\section*{Definitions and result}

Jellium is a nonrelativistic gas of spin-unpolarized electrons of mass $m$ and mean density $n$ in a rigid neutralizing background. Units are Gaussian, the temperature $T$ is an energy, and the Coulomb interaction is $w(q)=4\pi e^2/q^2$. With $k_F=(3\pi^2n)^{1/3}$, $E_F=\frac{1}{2}\hbar^2k_F^2/m$ and the Bohr radius $a_0$, a state is labelled by $r_s=(4\pi n/3)^{-1/3}/a_0$ and $\theta=T/E_F$. The classical coupling is $\Gamma=e^2(4\pi n/3)^{1/3}/T$. The operator $D=n\,\partial/\partial n$ acts at fixed $T$ and $e^2$, and at fixed wave number or distance where these occur.

The static structure factor $S$ and the pair correlation function $h=g-1$ are related by $S(k)-1=n\int d^3s\,h(s)e^{-i\mathbf k\cdot\mathbf s}$. The interaction energy per electron is
\begin{equation}
v=\frac{e^2}{\pi}\int_0^\infty[S(k)-1]\,dk=2\pi ne^2\int_0^\infty s\,h(s)\,ds .
\label{eq:v}
\end{equation}
The free energy $f$ and the kinetic energy $t$ per electron exceed their ideal-gas values $f_0$ and $t_0$, at the same $n$ and $T$, by $f_{xc}$ and $t_{xc}$.

A weak static potential energy $\phi$ of wave vector $\mathbf q$ induces the density $\delta n=\chi(q)\phi$. The local-field correction $G$ is defined by
\begin{equation}
\frac1{\chi(q)}=\frac1{\chi_0(q)}-w(q)\,[1-G(q)],
\label{eq:chi}
\end{equation}
where $\chi_0$ is the ideal-gas response. The closure of Singwi, Tosi, Land and Sj\"olander (STLS) is
\begin{equation}
G_{\rm STLS}(q)=-\frac1n\int\frac{d^3k}{(2\pi)^3}\,
\frac{\mathbf q\cdot(\mathbf q-\mathbf k)}{|\mathbf q-\mathbf k|^2}\,[S(k)-1],
\label{eq:stls}
\end{equation}
and that of Vashishta and Singwi (VS) is
\begin{equation}
G_{\rm VS}(q)=(1+AD)\,G_{\rm STLS}(q),
\label{eq:vs}
\end{equation}
with a constant number $A$. Each scheme uses its $G$ at all frequencies and obtains from the fluctuation-dissipation theorem the $S$ that enters \eqref{eq:stls}. For any $G$ put $C=\lim_{q\to0}w(q)G(q)$.

\textbf{Long-wavelength limit of STLS.} At any temperature
\begin{equation}
G_{\rm STLS}\to-\frac{v\,q^2}{6\pi e^2n},\qquad C_{\rm STLS}=-\frac{2v}{3n}.
\label{eq:r1}
\end{equation}

\textbf{Compressibility sum rule.} Thermodynamics requires
\begin{equation}
G\to-\frac{q^2}{4\pi e^2}\left.\frac{\partial^2(nf_{xc})}{\partial n^2}\right|_T,
\qquad C_{\rm sr}=-\frac{(1+D)(v+2t_{xc})}{3n}.
\label{eq:r2}
\end{equation}

\textbf{The error.} The ratio $R=C_{\rm STLS}/C_{\rm sr}$ is
\begin{equation}
\text{degenerate exchange:}\quad R=\frac{3}{2},\qquad\text{Debye--H\"uckel:}\quad R=\frac{4}{3}.
\label{eq:r3}
\end{equation}
The degenerate exchange limit is $T=0$ at first order in $e^2$. The Debye--H\"uckel limit is the classical gas at leading order in $\Gamma$.

\textbf{The VS parameter.} The VS closure misses the sum rule by
\begin{equation}
C_{\rm VS}-C_{\rm sr}=\frac{2}{3n}\left[\left(A-\frac{1}{2}\right)(1-D)v+(1+D)t_{xc}\right].
\label{eq:r4}
\end{equation}
In the classical limit $t_{xc}=0$, and $A=1/2$ satisfies the sum rule at every $\Gamma$. The same value satisfies it in the degenerate exchange limit.

The isothermal compressibility $K$ obeys $1/K=n^2\partial^2(nf)/\partial n^2$. With $K_0$ its ideal-gas value, a response function with coefficient $C$ therefore implies
\begin{equation}
\frac{K_0}{K}=1-CK_0n^2 .
\label{eq:K}
\end{equation}
For positive $C_{\rm sr}$, a ratio $R>1$ means that the STLS response gives a smaller inverse compressibility than the free energy does.

\section*{First derivation: wave-vector space and scaling of the free energy}

\subsection*{The STLS integral}

Since $2\mathbf q\cdot(\mathbf q-\mathbf k)=|\mathbf q-\mathbf k|^2+q^2-k^2$, and since the average of $|\mathbf q-\mathbf k|^{-2}$ over the directions of $\mathbf k$ is $(2qk)^{-1}\ln|(q+k)/(q-k)|$, the closure \eqref{eq:stls} reduces to
\begin{equation}
G_{\rm STLS}=-\frac1{2\pi^2n}\int_0^\infty k^2\,\Phi(q/k)\,[S(k)-1]\,dk,
\qquad
\Phi(y)=\frac{1}{2}+\frac{y^2-1}{4y}\ln\left|\frac{1+y}{1-y}\right| .
\label{eq:kernel}
\end{equation}
For $y<1$, expansion of the logarithm gives
\begin{equation}
\Phi(y)=\sum_{j=1}^\infty\frac{y^{2j}}{4j^2-1}=\frac{y^2}{3}+O(y^4).
\end{equation}
The coefficients are positive and sum to $1/2$, and for $y>1$ one has $\Phi(y)=1-\Phi(1/y)$. Hence $0\le\Phi(y)\le y^2$ for all $y>0$. If $S-1$ is absolutely integrable, dominated convergence allows the limit $k^2\Phi(q/k)/q^2\to1/3$ to be taken under the integral:
\begin{equation}
G_{\rm STLS}\to-\frac{q^2}{6\pi^2n}\int_0^\infty[S(k)-1]\,dk .
\end{equation}
By \eqref{eq:v} the integral equals $\pi v/e^2$, which proves \eqref{eq:r1}. Because $D(v/n)=-(1-D)v/n$, the operator in \eqref{eq:vs} turns this into
\begin{equation}
C_{\rm VS}=-\frac{2}{3n}\,[\,v-A(1-D)v\,].
\label{eq:cvs}
\end{equation}

\subsection*{The sum rule}

For a slowly varying density, take the free energy to be the volume integral of $nf(n)$ at the local density, plus the Hartree energy, plus the energy in the external potential. Minimization at fixed particle number gives, to first order in $\delta n$,
\begin{equation}
\left[\frac{\partial^2(nf)}{\partial n^2}+w(q)\right]\delta n+\phi=0 .
\end{equation}
Thus $-1/\chi-w$ tends to $\partial^2(nf)/\partial n^2$, and for the ideal gas $-1/\chi_0$ tends to $\partial^2(nf_0)/\partial n^2$. By \eqref{eq:chi} the first quantity minus the second is $-wG$, so that
\begin{equation}
C_{\rm sr}=-\frac{\partial^2(nf_{xc})}{\partial n^2}=-\frac1n\,(1+D)Df_{xc}.
\label{eq:csr}
\end{equation}
This is the first form of \eqref{eq:r2}.

\subsection*{Scaling}

The Hellmann--Feynman theorem and the Gibbs--Helmholtz relation give
\begin{equation}
v=e^2\frac{\partial f_{xc}}{\partial e^2},\qquad
v+t_{xc}=f_{xc}-T\frac{\partial f_{xc}}{\partial T},
\label{eq:hf}
\end{equation}
with $f_{xc}=0$ at $e^2=0$. For a closure, these relations define $f_{xc}$ and $t_{xc}$ from the closure's own $v$.

By dimensional analysis, $f_{xc}$ is $E_F$ times a function of $r_s$ and $\theta$. This holds for jellium and for both closures, since the closures introduce no new scale. The substitution $n\to\lambda^3n$, $e^2\to\lambda e^2$, $T\to\lambda^2T$ leaves $r_s$ and $\theta$ unchanged and multiplies $E_F$ by $\lambda^2$. Differentiation at $\lambda=1$ gives
\begin{equation}
3Df_{xc}+e^2\frac{\partial f_{xc}}{\partial e^2}+2\frac{\partial f_{xc}}{\partial\ln T}=2f_{xc}.
\label{eq:euler}
\end{equation}
With \eqref{eq:hf} this becomes
\begin{equation}
3Df_{xc}=v+2t_{xc}.
\label{eq:virial}
\end{equation}
Insertion into \eqref{eq:csr} gives the second form of \eqref{eq:r2}, and subtraction of that form from \eqref{eq:cvs} gives \eqref{eq:r4}.

\subsection*{The limits}

Suppose that $f_{xc}\propto(e^2)^an^b$ at fixed $T$. Then $v=af_{xc}$ and $C_{\rm sr}=-b(b+1)f_{xc}/n$, so that
\begin{equation}
R=\frac{2a}{3b(b+1)},\qquad t_{xc}=\frac{3b-a}{2}\,f_{xc}.
\label{eq:power}
\end{equation}
In the degenerate exchange limit $a=1$, and \eqref{eq:euler} at $T=0$ reads $b=(2-a)/3$. Hence $b=1/3$, $R=3/2$ and $t_{xc}=0$.

In the classical limit $\chi_0=-n/T$ and $S=-T\chi/n$, so that \eqref{eq:chi} gives
\begin{equation}
S(q)=\frac{q^2}{q^2+k_D^2\,[1-G(q)]},\qquad k_D^2=\frac{4\pi ne^2}{T}.
\end{equation}
With $G=0$ on the right, \eqref{eq:kernel} returns a $G$ of order $k_D^3/n\propto\Gamma^{3/2}$ at $q\sim k_D$. The leading order is therefore $S-1=-k_D^2/(q^2+k_D^2)$, for which $v=-e^2k_D/2$ and $f_{xc}=-e^2k_D/3$. Here $a=3/2$ and $b=1/2$, and \eqref{eq:power} gives $R=4/3$. This completes \eqref{eq:r3}.

At arbitrary classical coupling $\hbar$ is absent, and $f_{xc}$ is $T$ times a function of $\Gamma\propto e^2n^{1/3}/T$. It follows that $3Df_{xc}=v$, and \eqref{eq:virial} gives $t_{xc}=0$. The right side of \eqref{eq:r4} is then proportional to $A-1/2$ and vanishes for $A=1/2$.

\section*{Second derivation: balance of forces in real space}

\subsection*{The balance equation}

Let the gas be in equilibrium in the potential $\phi$, with density $\rho(\mathbf r)=n+\delta n(\mathbf r)$ and $\delta n\propto e^{i\mathbf q\cdot\mathbf r}$. Write its pair density as $\rho(\mathbf r)\rho(\mathbf r')+N(\mathbf r,\mathbf r')$, where $N=\rho(\mathbf r)\rho(\mathbf r')h(\mathbf r,\mathbf r')$. The uncorrelated part and the background together produce the Hartree potential $w\,\delta n$. The first momentum moment of the stationary equation for the Wigner function is, to first order in the perturbation,
\begin{equation}
\nabla\cdot\mathsf P+n\nabla(\phi+w\,\delta n)=\mathbf F,\qquad
\mathbf F(\mathbf r)=e^2\int d^3s\,\frac{\mathbf s}{s^3}\,N(\mathbf r,\mathbf r-\mathbf s).
\label{eq:balance}
\end{equation}
The kinetic stress $\mathsf P$ is the second momentum moment of the Wigner function divided by $m$, so its trace is twice the kinetic energy density. The vector $\mathbf F$ is the force density exerted by the exchange-correlation hole.

\subsection*{The force in the closures}

Make the ansatz
\begin{equation}
h(\mathbf r,\mathbf r')=h(s)+A\,[\delta n(\mathbf r)+\delta n(\mathbf r')]\,\frac{\partial h(s)}{\partial n},
\qquad \mathbf s=\mathbf r-\mathbf r' .
\end{equation}
For $A=0$ the pair correlation is frozen at that of the uniform gas. To first order,
\begin{equation}
\delta N=n\,[\delta n(\mathbf r)+\delta n(\mathbf r')]\,h_A(s),\qquad h_A=(1+AD)h .
\label{eq:dN}
\end{equation}
The term with $\delta n(\mathbf r)$ drops out of $\mathbf F$, because its integrand is odd in $\mathbf s$. The other term gives
\begin{equation}
\mathbf F=ne^2\,\delta n(\mathbf r)\int d^3s\,\frac{\mathbf s}{s^3}\,h_A(s)\,e^{-i\mathbf q\cdot\mathbf s}.
\label{eq:force}
\end{equation}
Equation \eqref{eq:chi} describes ideal particles in the potential $\phi+w(1-G)\delta n$. A closure that keeps the kinetic stress of these ideal particles therefore identifies $\mathbf F$ with $i\mathbf q\,nwG\,\delta n$. The Coulomb force $e^2\mathbf s/s^3$ has the transform $-i\mathbf p\,w(p)$, and the convolution theorem turns this identification into \eqref{eq:stls} and \eqref{eq:vs}. The ansatz is thus the real-space form of the two closures.

The integral of $\hat{\mathbf s}\,e^{-i\mathbf q\cdot\mathbf s}$ over directions is $-4\pi i\,\hat{\mathbf q}\,j_1(qs)$, where $j_l$ denotes a spherical Bessel function. Equation \eqref{eq:force} then yields
\begin{equation}
G(q)=-q\int_0^\infty h_A(s)\,j_1(qs)\,ds .
\label{eq:Greal}
\end{equation}
Since $|j_1(x)|\le x/3$ and $j_1(x)/x\to1/3$, an absolutely integrable $s\,h_A$ gives
\begin{equation}
G\to-\frac{q^2}{3}\,(1+AD)\,I,\qquad I=\int_0^\infty s\,h(s)\,ds=\frac{v}{2\pi ne^2}.
\label{eq:GI}
\end{equation}
For $A=0$ this is \eqref{eq:r1}, and for general $A$ it is \eqref{eq:cvs}.

\subsection*{The force in the equilibrium state}

Now drop the ansatz. By translation invariance of the unperturbed gas, the linear change of $N$ can be referred to the midpoint of the pair:
\begin{equation}
\delta N(\mathbf r,\mathbf r')=\delta n\!\left(\frac{\mathbf r+\mathbf r'}{2}\right)M(\mathbf s,\mathbf q).
\end{equation}
The pair density is symmetric in its two arguments, so $M$ is even in $\mathbf s$. Assume local equilibrium: as $q\to0$, $N$ and $\mathsf P$ take the values of the uniform gas at the local density and the same $T$. Then
\begin{equation}
M\to\frac{\partial(n^2h)}{\partial n},\qquad
\delta\mathsf P_{ij}\to\delta_{ij}\,\frac{2}{3}\,\frac{\partial(nt)}{\partial n}\,\delta n .
\label{eq:local}
\end{equation}
The midpoint is $\mathbf r-\mathbf s/2$, which brings a factor $e^{-i\mathbf q\cdot\mathbf s/2}$ into $\mathbf F$. Its even part drops out by parity, leaving
\begin{equation}
\mathbf F=-ie^2\,\delta n\int d^3s\,\frac{\mathbf s}{s^3}\,\sin\!\left(\frac{\mathbf q\cdot\mathbf s}{2}\right)M
\to-\frac{ie^2}{6}\,\mathbf q\,\delta n\int\frac{d^3s}{s}\,\frac{\partial(n^2h)}{\partial n}.
\end{equation}
The last step uses the angular average $s^2\delta_{ij}/3$ of $s_is_j$. By \eqref{eq:v} the result is $\mathbf F=-\nabla\,\delta(nv/3)$, and \eqref{eq:balance} becomes
\begin{equation}
\nabla\,\delta p+n\nabla(\phi+w\,\delta n)=0,\qquad p=\frac n3\,(2t+v).
\label{eq:pressure}
\end{equation}
Hence $-1/\chi-w\to n^{-1}\partial p/\partial n$. The ideal gas obeys the same relation with $w=0$ and $p_0=2nt_0/3$. Subtracting it and using \eqref{eq:chi} gives
\begin{equation}
C_{\rm sr}=-\frac1n\frac{\partial(p-p_0)}{\partial n}=-\frac{(1+D)(v+2t_{xc})}{3n},
\end{equation}
the second form of \eqref{eq:r2}. The gradient of $p$ balances the body force in \eqref{eq:pressure}, so $p$ is the pressure. Equating it with $n^2\partial f/\partial n$ gives the first form.

\subsection*{The parameter and the limits}

In the midpoint form, the ansatz \eqref{eq:dN} has $M=2n\,h_A\cos(\mathbf q\cdot\mathbf s/2)$. Its limit and the equilibrium limit \eqref{eq:local} are, respectively,
\begin{equation}
2n\left(h+An\frac{\partial h}{\partial n}\right)\qquad\text{and}\qquad 2nh+n^2\frac{\partial h}{\partial n}.
\end{equation}
They agree at every distance for $A=1/2$. For other $A$ the excess $2(A-1/2)n^2\partial h/\partial n$ contributes $2(A-1/2)(1-D)v/3n$ to $C$. The omitted kinetic pressure $2nt_{xc}/3$ accounts for a further difference $2(1+D)t_{xc}/3n$. The sum of the two is \eqref{eq:r4}.

In the classical gas the momenta have the Maxwell distribution at any coupling, so that $t=3T/2$ and $t_{xc}=0$. At $T=0$ the ideal ground state minimizes the kinetic energy, so that $t_{xc}$ has no term of first order in $e^2$. In both cases the sum rule coincides with \eqref{eq:GI} at $A=1/2$, and
\begin{equation}
R=\frac{I}{(1+D/2)\,I}.
\end{equation}

The Slater determinant of the filled Fermi sphere has the hole $h=-\frac{9}{2}[j_1(k_Fs)/(k_Fs)]^2$. The function $j_1^2/x$ is the derivative of $-(j_0^2+j_1^2)/4$, so its integral from zero to infinity is $1/4$. Therefore $I=-9/(8k_F^2)\propto n^{-2/3}$, the operator $1+D/2$ multiplies $I$ by $2/3$, and
\begin{equation}
G_{\rm STLS}\to\frac{3q^2}{8k_F^2},\qquad G_{\rm sr}\to\frac{q^2}{4k_F^2}.
\end{equation}
The linearized Poisson--Boltzmann equation gives the hole $h=-(e^2/Ts)\,e^{-k_Ds}$. Therefore $I=-e^2/(Tk_D)\propto n^{-1/2}$, the operator multiplies $I$ by $3/4$, and
\begin{equation}
G_{\rm STLS}\to\frac{e^2q^2}{3Tk_D},\qquad G_{\rm sr}\to\frac{e^2q^2}{4Tk_D}.
\end{equation}
The two ratios are those of \eqref{eq:r3}.

\section*{What each route assumes}

Both routes take a uniform, isotropic fluid in the thermodynamic limit, linearize in the perturbation before letting $q\to0$, and interchange that limit with the density derivative. Both take this derivative at fixed $q$ and $T$. In the degenerate exchange limit $G_{\rm STLS}$ is a function of $q/k_F$, so a derivative at fixed $q/k_F$ would vanish and leave the ratio $3/2$ for every $A$.

The first route assumes that $S-1$ is absolutely integrable and that the free energy, less its Hartree part, is local at long wavelength. It needs $v$ along the whole path from zero coupling to $e^2$, in order to construct $f_{xc}$ from \eqref{eq:hf}. It uses no pair function of the perturbed gas. Its scaling step applies to the free energy of a closure as well as to that of jellium. It therefore proves that a self-consistent classical VS solution with $A=1/2$ has the same compressibility from its response as from its own free energy, whether or not its $S$ is that of jellium.

The second route assumes that $s\,h$ and $s\,\partial h/\partial n$ are absolutely integrable. It also assumes the local equilibrium \eqref{eq:local}, with $|M|/s$ bounded by an integrable function independent of $q$. It uses neither a coupling-constant integral nor a scaling law, and the free energy enters in the final identification of $p$. Its equilibrium force refers to jellium itself, so it compares the sum rule with closures that are supplied with the $h$ of jellium. It separates the STLS error into the neglected density dependence of the hole, which $A=1/2$ restores, and the neglected kinetic pressure, which remains.

\section*{Jellium at $r_s=4$ and $\theta=1$}

This state has $n=25.2$~nm$^{-3}$ and $T=3.13$~eV. As an assumed model, truncate $v$ and $f_{xc}$ at first order in $e^2$. Then $f_{xc}=v$, and $h$ is the hole of the ideal Fermi gas at temperature $T$. The numbers below belong to this model, and not to a self-consistent solution at this $r_s$.

Let $\Lambda=(2\pi\hbar^2/mT)^{1/2}$, and let $\eta T$ be the ideal chemical potential. For $\eta<0$ the normalized Fermi integrals are $\mathcal F_j=\sum_{l\ge1}(-1)^{l+1}e^{l\eta}/l^{j+1}$, with $d\mathcal F_j/d\eta=\mathcal F_{j-1}$. The density condition $\mathcal F_{1/2}=n\Lambda^3/2=4/(3\sqrt\pi\,\theta^{3/2})$ gives $\eta=-0.0215$. The hole is $h=-2(\sigma/n)^2$, where the density matrix for one spin is
\begin{equation}
\sigma(s)=\frac1{\Lambda^3}\sum_{l\ge1}\frac{(-1)^{l+1}e^{l\eta}}{l^{3/2}}\,e^{-\pi s^2/(l\Lambda^2)} .
\end{equation}
The Gaussian integrals in \eqref{eq:v} give
\begin{equation}
nv=-\frac{2e^2}{\Lambda^4}\,J,\qquad
J=\sum_{l,l'\ge1}\frac{(-1)^{l+l'}e^{(l+l')\eta}}{\sqrt{ll'}\,(l+l')}=\int_{-\infty}^\eta\mathcal F_{-1/2}^2\,d\eta' .
\end{equation}
Since $\partial n/\partial\eta=2\mathcal F_{-1/2}/\Lambda^3$, one finds $\partial(nv)/\partial n=-e^2\mathcal F_{-1/2}/\Lambda$ and $K_0n^2=2\mathcal F_{-1/2}/(T\Lambda^3)$. Equations \eqref{eq:r1} and \eqref{eq:r2} then give
\begin{equation}
C_{\rm STLS}=\frac{e^2\Lambda^2J}{3\mathcal F_{1/2}^2},\qquad
C_{\rm sr}=\frac{e^2\Lambda^2\mathcal F_{-3/2}}{2\mathcal F_{-1/2}} .
\end{equation}
The local density exponent is $b=Dv/v=\mathcal F_{1/2}\mathcal F_{-1/2}/J-1$. In terms of it, \eqref{eq:cvs} reads $C_{\rm VS}=C_{\rm STLS}[1-A(1-b)]$, and \eqref{eq:virial} reads $t_{xc}=(3b-1)v/2$.

At the chosen state $J=0.242$, $b=0.858$, $v=-1.18$~eV and $t_{xc}=-0.931$~eV. The long-wavelength coefficients and the compressibility ratios \eqref{eq:K} are:
\begin{center}
\begin{tabular}{lcc}
\hline
 & $\lim_{q\to0}k_F^2G/q^2$ & $K_0/K$ \\
\hline
Sum rule & $0.316$ & $0.556$ \\
STLS & $0.142$ & $0.800$ \\
VS with $A=1/2$ & $0.132$ & $0.814$ \\
\hline
\end{tabular}
\end{center}
The ratio is $R=0.450$, so in this model the STLS coefficient is too small. Because $b<1$, the choice $A=1/2$ lowers it further, and by \eqref{eq:r4} the remaining difference is the kinetic term. The model meets the sum rule at this state for $A=(1-1/R)/(1-b)=-8.64$. Both $R$ and this $A$ are functions of $\eta$, and hence independent of $r_s$ at first order.

The ratio $C_{\rm VS}/C_{\rm sr}=R\,[1-A(1-b)]$ is plotted against $A$ for the degenerate exchange limit ($b=1/3$), the Debye--H\"uckel limit ($b=1/2$) and the first-order model at $\theta=1$ ($b=0.858$); each line starts at its STLS value $R$ at $A=0$. The two limits, in which $t_{xc}=0$, start from $3/2$ and $4/3$ and both meet the sum rule at $A=1/2$. The line of the model starts from $0.450$ and moves away from the sum rule as $A$ grows, and its gap at $A=1/2$ is the kinetic term of \eqref{eq:r4}.

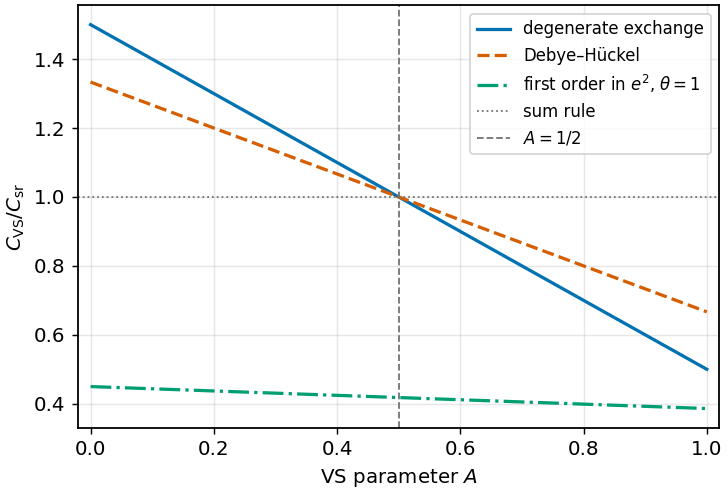

For $\theta\to\infty$ the first term of each series gives $v=-e^2n\Lambda^2/4$, so that $a=b=1$ and \eqref{eq:power} gives $R=1/3$. This first-order energy is proportional to $\hbar^2$ and vanishes in the classical limit, where the leading term is the Debye--H\"uckel energy with $R=4/3$.